# An electron that leaves a hot metal and returns

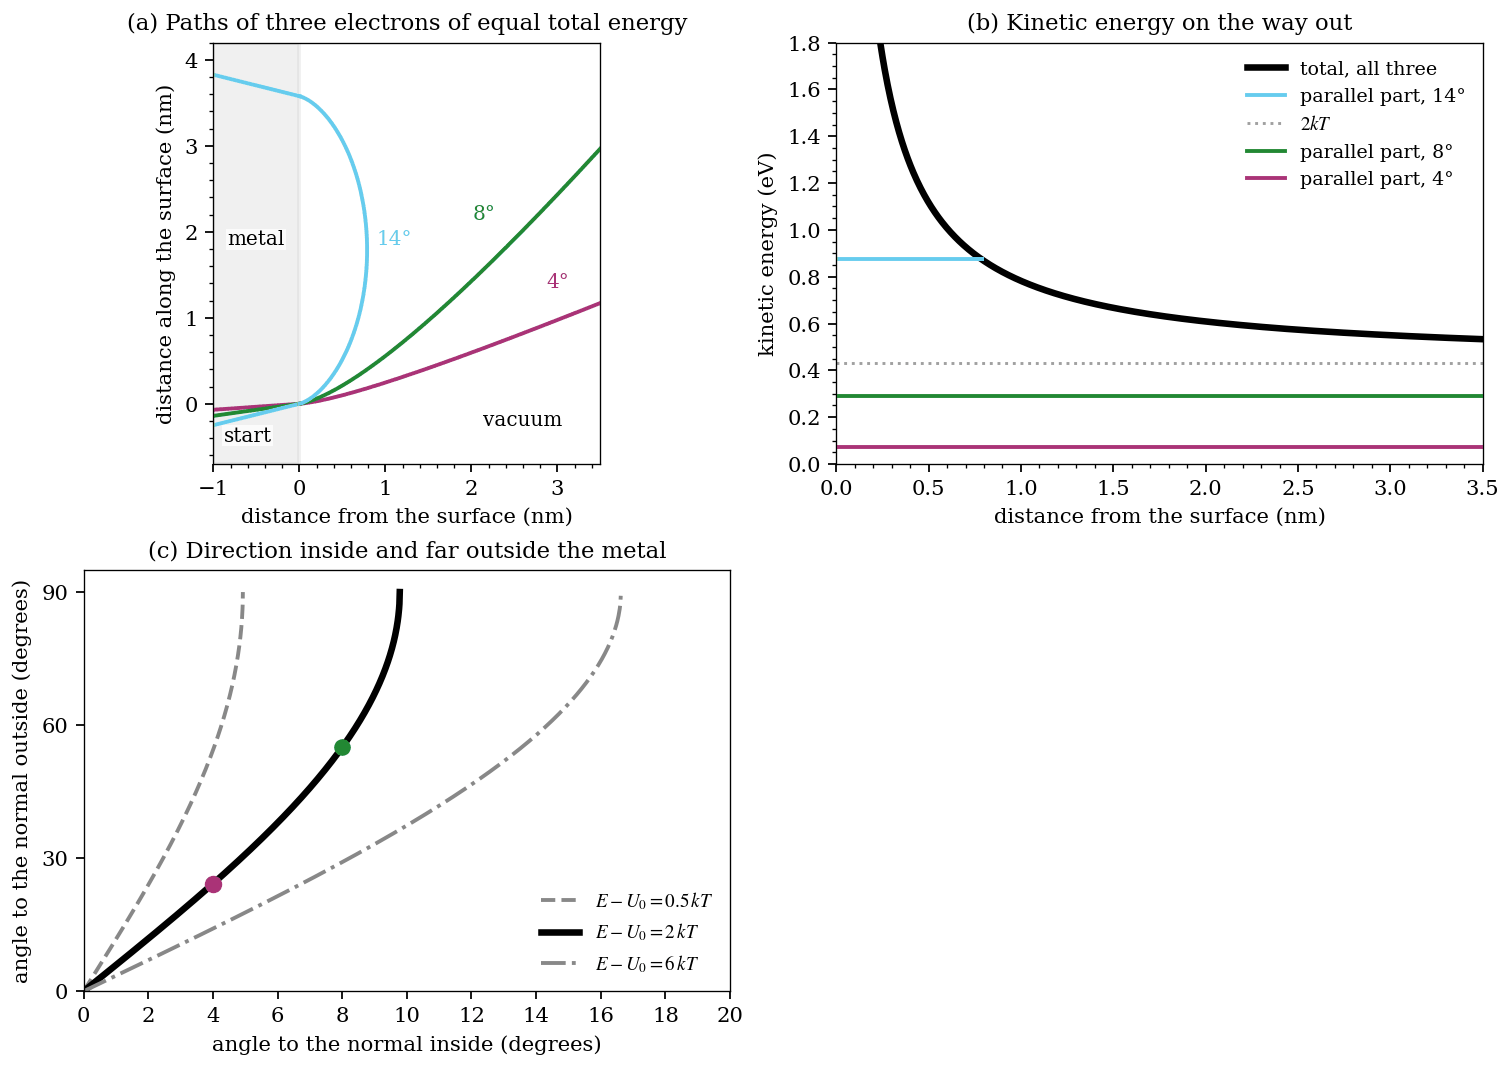

## What the figure shows

The figure has three panels: (a) and (b) side by side at the top, and (c) below on the left. They follow electrons leaving a model metal at 2500 K, calculated as classical particles. The metal has a free-electron band and a smooth, flat surface. Outside, each electron is pulled back by its image charge, and no other field is applied.

**Panel (a)** is a map of three paths, with the same scale in both directions. A grey strip on the left is the metal; the white region to its right is vacuum. The three electrons have equal total energy and reach the surface at the same point, travelling at 4°, 8° and 14° to the surface normal.

The 14° path, in light blue, comes in from the lower left and crosses into the vacuum. It then bends steadily upward until it runs parallel to the surface, about 0.8 nm out. From there it curves back, completing a tall, symmetrical arch. It re-enters the metal about 3.6 nm along the surface from where it left, and continues towards the upper left. The green 8° path and the magenta 4° path also bend upward, but both leave through the right edge of the panel. The green one climbs much more steeply.

**Panel (b)** plots kinetic energy against distance from the surface. A thick black curve gives the total kinetic energy, which is the same for all three electrons at any given distance. It enters through the top of the panel at 1.8 eV, falls steeply, then flattens to about 0.53 eV at 3.5 nm. A dotted horizontal line at 0.43 eV marks the value it approaches far away.

Three coloured horizontal lines give the part of the kinetic energy that belongs to motion along the surface. Magenta lies lowest, at about 0.07 eV, and green at 0.29 eV; both are below the dotted line. Light blue lies above it, at about 0.87 eV, and stops where it meets the black curve.

**Panel (c)** relates the direction inside the metal, on the horizontal axis, to the direction far outside, on the vertical axis. Three curves start at zero and rise ever more steeply to 90°, where they end. The thick black curve is for the energy used in the other panels and ends just short of 10° inside. Magenta and green dots on it mark the two escaping electrons, at about 24° and 55° outside. A dashed grey curve for lower energy ends near 5°, and a dash-dotted one for higher energy ends near 17°.

## What happens to the 14° electron

Measured from the bottom of the band, the vacuum level is at 14.5 eV and this electron's energy is 14.93 eV. The surplus of 0.43 eV equals $2kT$, where $k$ is Boltzmann's constant and $T$ the temperature. That is the average kinetic energy of emitted electrons far from the surface, so the energy is a typical one for emission.

The electron returns because of how its energy is divided. The image force acts only along the normal, so it cannot slow the motion along the surface. The light blue line in (b) is therefore flat, and its 0.87 eV is unavailable for the climb. Normal motion is what remains: the gap between the black curve and the light blue line. Where they meet, the gap is zero and the electron turns. It is still moving at that point, entirely sideways.

The turning distance can be checked. The electron falls short of escape by $0.87-0.43=0.44$ eV. The image attraction lowers the potential energy by roughly $0.36\ \text{eV nm}$ divided by the distance, so the turn should come near $0.36/0.44\approx0.8$ nm, as both upper panels show.

More energy would free an electron travelling in the same direction. In (c), a vertical line at 14° misses the black curve but meets the dash-dotted one, for a surplus of $6kT$, at nearly 60°.

## What this means for emission

The green electron keeps its 0.29 eV of parallel energy while its total falls towards 0.43 eV. Far away, the ratio of the two is the squared sine of its angle to the normal: $0.29/0.43\approx0.67$, which gives 55°, the height of the green dot. At the right edge of (a) the ratio is still only $0.29/0.53\approx0.55$, or about 48°, so the path continues to bend beyond the frame.

The same rule sets the escape limit. With electrons moving equally in all directions inside, the share of the outward flux within an angle $\theta$ of the normal is $\sin^2\theta$. At this energy the share that escapes is $0.43/14.93$, or about 3%. The other 97% has enough total energy but travels too obliquely.

That narrow cone opens to fill the whole half-space outside. Because the surface multiplies every $\sin\theta$ by the same factor, the escaping flux again has a share $\sin^2\theta$ within each angle. This is Lambert's cosine law, familiar from matt surfaces that emit light. Half of the emitted electrons end up more than 45° from the normal, although all of them were within 10° of it inside the metal.